How do clamped microbeams that buckle give the film strain without Young's modulus?

I have a polycrystalline Si film under compression. Rows of beams have been cut from it and released, each clamped at both ends. All beams share one thickness, and their lengths increase along the row. The short beams lie flat and the long ones bow. How do I get the film strain from the length at which bowing starts and from the height of the bow, and why does Young's modulus drop out?

ANSWER

In short: a beam of thickness t and length L buckles when the compressive mismatch strain e exceeds

    ec = π²t²/(3L²),

and beyond that its mid-span deflection is

    A = (2L/π) √(e − ec).

Stretching and bending energy both carry the factor E, so E has no influence on which shape has the lowest energy. The derivation below minimises that energy.

Conventions and premises

The coordinate x runs along the beam from 0 to L, z runs through the thickness from −t/2 to t/2, and y(x) is the deflection out of the film plane. A prime means d/dx. Integrals without limits run over x from 0 to L. The beam has width w, cross-section S = wt and second moment of area I = S(t/2)²/3. The amplitude A is the magnitude of y(L/2), measured from the level of the clamps.

The mismatch strain e is positive for a compressive film: cut free from its clamps, the beam would have length L(1 + e).

1. The beam is linear elastic, with one modulus E throughout. Its sides are free, so the stress is uniaxial along x. Cross-sections stay plane and normal to the midline.
2. The clamps are rigid and keep their distance L. With u(x) the axial displacement, u = y = y′ = 0 at both ends.
3. Strains and slopes are small. The midline strain is u′ + y′²/2 and the curvature is y″.
4. The mismatch is uniform along x. Through the thickness it may vary linearly, as e + κz.
5. No transverse load acts, nothing touches the beam between its clamps, and it deflects out of the film plane.
6. The beam rests in a stable equilibrium, meaning a local minimum of the elastic energy.

Step 1: the energy

A fibre at height z has the geometric strain u′ + y′²/2 − zy″. Its elastic strain is this minus the mismatch e + κz. Write m = u′ + y′²/2. Squaring the elastic strain and integrating over the cross-section removes the terms odd in z and leaves

    U = (ES/2) ∫(m − e)² dx + (EI/2) ∫(y″ + κ)² dx.

In the second integral the cross term is 2κ∫y″ dx = 2κ[y′(L) − y′(0)], which vanishes because the clamps hold the slope at zero. The term in κ² does not depend on the shape. Apart from a constant,

    U = (ES/2) ∫(m − e)² dx + (EI/2) ∫y″² dx.   (1)

A linear strain gradient through the thickness therefore changes neither the threshold nor the amplitude under these premises.

Step 2: eliminating the axial displacement

Since u vanishes at both ends, ∫u′ dx = 0. The mean of m is thus fixed by the deflection alone:

    s = (1/L) ∫m dx = (1/2L) ∫y′² dx.   (2)

This s is the fractional extra length of the bowed midline. For a given mean, the Cauchy–Schwarz inequality gives ∫(m − e)² dx ≥ L(s − e)², with equality when m is constant. A constant m = s can be reached: u(x) = sx − ½∫y′² dx, with the integral taken from 0 to x, satisfies both end conditions.

Axial equilibrium also demands a constant m, because the axial force must be the same at every x. With g = y′ for the slope, the energy becomes

    U = (EI/2) ∫g′² dx + (ESL/2)(e − s)²,   s = (1/2L) ∫g² dx,   (3)

and the compressive force in the beam is

    P = ES(e − s).   (4)

Step 3: the least bending energy for a given extra length

The slope obeys g(0) = g(L) = 0. It also has zero mean, because ∫g dx = y(L) − y(0) = 0. Its Fourier series on the interval therefore has no constant term:

    g = Σ [aₙ cos(2πnx/L) + bₙ sin(2πnx/L)],   n = 1, 2, …

Parseval's theorem gives

    ∫g² dx = (L/2) Σ (aₙ² + bₙ²),
    ∫g′² dx = (L/2) Σ (2πn/L)² (aₙ² + bₙ²).

Every n is at least 1, so

    ∫g′² dx ≥ (2π/L)² ∫g² dx.   (5)

Equality requires that all terms with n > 1 vanish. The condition g(0) = 0 then removes the cosine with n = 1, and what remains is

    g = b sin(2πx/L).   (6)

Step 4: threshold and extra length

By (2), ∫g² dx = 2Ls. Inserting (5) into (3) gives

    U ≥ 4π²EIs/L + (ESL/2)(e − s)².

Divide by ESL and use I/S = (t/2)²/3. The coefficient of s becomes 4π²I/(SL²) = π²t²/(3L²), which is the quantity named ec:

    U/(ESL) ≥ ec s + ½(e − s)²
            = ½[s − (e − ec)]² + ec e − ½ec².   (7)

The extra length s cannot be negative, since it is an integral of a square. Two cases follow.

If e ≤ ec, the right side of (7) is smallest at s = 0. The beam is flat.

If e > ec, it is smallest at

    s = e − ec.   (8)

The shape (6) attains the bound, so this minimum of the energy is reached by a real deflection. The beam is bowed.

The modulus multiplied the whole energy and was divided out in (7). This needs the same E in stretching and in bending, which premise 1 supplies.

Step 5: amplitude

Integrating (6) from the clamp at x = 0 gives

    y = (bL/2π)[1 − cos(2πx/L)].

At mid-span the bracket equals 2, so A = |b|L/π. From (2),

    s = (1/2L) · b² · L/2 = b²/4 = π²A²/(4L²).   (9)

Equating (8) and (9) gives

    A = (2L/π) √(e − ec),   ec = π²t²/(3L²).   (10)

Both signs of b have the same energy, so the beam may bow up or down.

Step 6: no other shape is stable

The minimum found above is the lowest one. Premise 6 speaks of any local minimum, so the other equilibria must be checked.

Let g be the slope in some equilibrium with compressive force P. Change it by a small h that keeps the clamp conditions: h(0) = h(L) = 0 and ∫h dx = 0. The part of the energy change linear in h must vanish, so from (3) and (4)

    EI ∫g′h′ dx = P ∫gh dx   for every such h.   (11)

Let Pc = 4π²EI/L², which equals ES ec. There are three cases.

P < Pc: choose h = g in (11), so EI∫g′² dx = P∫g² dx. But (5) says EI∫g′² dx ≥ Pc∫g² dx. Both hold together if g = 0 and not otherwise. The beam is flat.

P = Pc: equality holds in (5), so g has the form (6), with b = 0 allowed. Then (4) gives s = e − ec, which is the state already found.

P > Pc: choose h = η sin(2πx/L) with η small. Integrating the left side of (11) by parts turns it into Pc∫gh dx, so (Pc − P)∫gh dx = 0 and hence ∫gh dx = 0. The change in s is then η²/4, and the full energy change is

    ΔU = −(L/4)(P − Pc)η² + (ESL/2)(η²/4)².

For small η this is negative, so the equilibrium is unstable.

The third case includes the flat beam with e > ec, whose force is ESe > Pc. A flat beam above threshold therefore cannot remain flat under premise 6. In the stable bowed state the force stays at Pc, and the mismatch beyond ec goes into extra length.

Step 7: reading the array

Solving (10) for the strain gives the working formula for a bowed beam:

    e = (π²/L²)(t²/3 + A²/4).   (12)

The flat-or-bowed pattern alone gives a bracket. At a given e, the condition e > ec is the same as L > Lc, with

    Lc = (π/√3) t/√e.   (13)

Beams up to Lc are flat and longer ones are bowed, so the row switches once. Let L₀ be the longest beam that looks flat and L₁ the shortest that is seen to be bowed. If a bow smaller than a escapes notice, the beam L₀ has A < a, and (12) turns this into an upper bound:

    π²t²/(3L₁²) < e < (π²/L₀²)(t²/3 + a²/4).   (14)

Small errors δt and δA change the strain from (12), to first order, by

    δe = (2π²t/3L²) δt + (π²A/2L²) δA.   (15)

For equal errors in t and A, the thickness term is (4/3)(t/A) times the amplitude term. Close to threshold, where A is small, the thickness is the quantity to measure well.

Two bowed beams also allow a check that does not use t. Equation (10) can be written

    A² = (4e/π²)L² − 4t²/3,   (16)

a straight line in L². Its slope gives e and its intercept gives t.

The result is a strain. For an isotropic film with equal mismatch in both in-plane directions, Hooke's law gives the stress before release as −Ee/(1 − ν), with ν Poisson's ratio. Converting the strain to a stress therefore does require E and ν.

Worked example: a row of polycrystalline Si beams

Take a film of thickness t = 2 µm and beams from 120 to 220 µm long, in steps of 20 µm. The following readings are made up for the exercise. Beams up to 160 µm look flat, with a detection limit a = 0.10 µm. The others are bowed:

    L = 180 µm:   A = 0.85 µm
    L = 200 µm:   A = 1.45 µm
    L = 220 µm:   A = 1.90 µm

The bracket. With L₀ = 160 µm and L₁ = 180 µm, (14) gives

    4.06 × 10⁻⁴ < e < 5.15 × 10⁻⁴.

The amplitudes. Equation (12) gives one strain for each bowed beam:

    L = 180 µm:   ec = 4.06 × 10⁻⁴,   e = 4.61 × 10⁻⁴
    L = 200 µm:   ec = 3.29 × 10⁻⁴,   e = 4.59 × 10⁻⁴
    L = 220 µm:   ec = 2.72 × 10⁻⁴,   e = 4.56 × 10⁻⁴

All three strains lie inside the bracket. Putting the first into (13) gives Lc = 169 µm, which falls between the last flat beam and the first bowed one.

The squared deflection A² stays at zero up to Lc and then climbs with beam length, and the readings of the two longer beams lie close to the curve fixed by the first bowed beam. The curve shows the stable state from (10) for t = 2 µm and e = 4.61 × 10⁻⁴, and the points are the squares of the three amplitudes read.

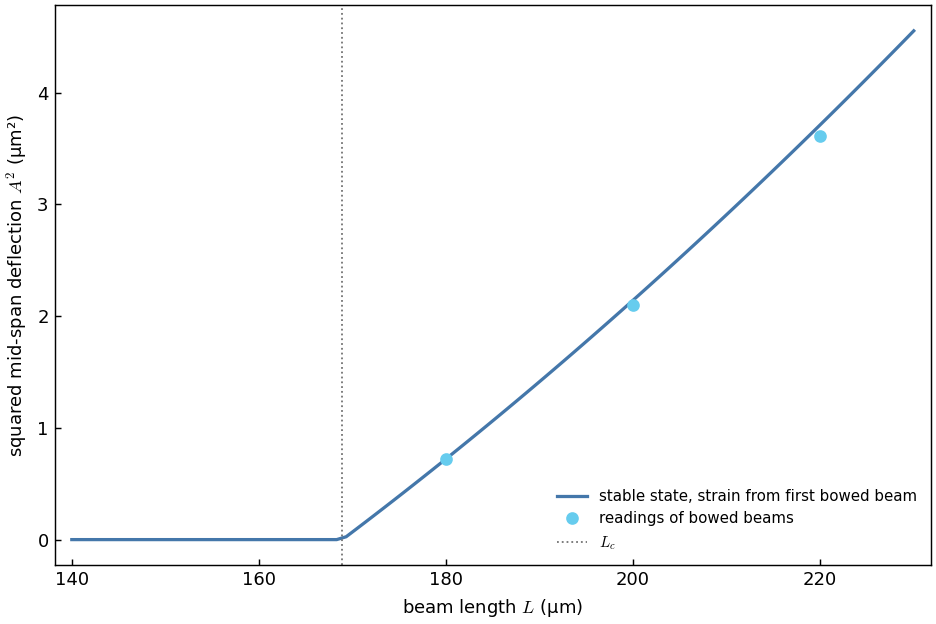

The errors. Suppose each amplitude is read to ±0.05 µm and the thickness is known to ±0.05 µm. For the 180 µm beam, (15) gives a contribution of 6.47 × 10⁻⁶ from the amplitude and 2.03 × 10⁻⁵ from the thickness. The thickness dominates, by a factor of 3.14. The first and last strains differ by 5.25 × 10⁻⁶, which is less than the amplitude error of the first beam alone.

The check without t. The slope of (16) through the shortest and longest bowed beams gives

    e = (π²/4)(A₃² − A₁²)/(L₃² − L₁²) = 4.45 × 10⁻⁴,

where the indices number the bowed beams in order of length. The intercept gives t = 1.96 µm, against the stated 2 µm. If the two amplitude errors have opposite signs, this strain shifts to first order by

    (π²/2)(A₁ + A₃)δA/(L₃² − L₁²) = 4.24 × 10⁻⁵.

Its difference from the first strain, 1.59 × 10⁻⁵, is smaller than that shift, so the two evaluations agree.

The slopes. By (6) and A = |b|L/π, the largest slope of a bowed beam is πA/L. For the longest beam this is 0.0271, which is small compared with 1, as the premise of small slopes asks.

The mean of the three amplitude results is e = 4.59 × 10⁻⁴: cut free, the film would be longer by 0.0459 percent. No elastic constant of silicon entered the calculation.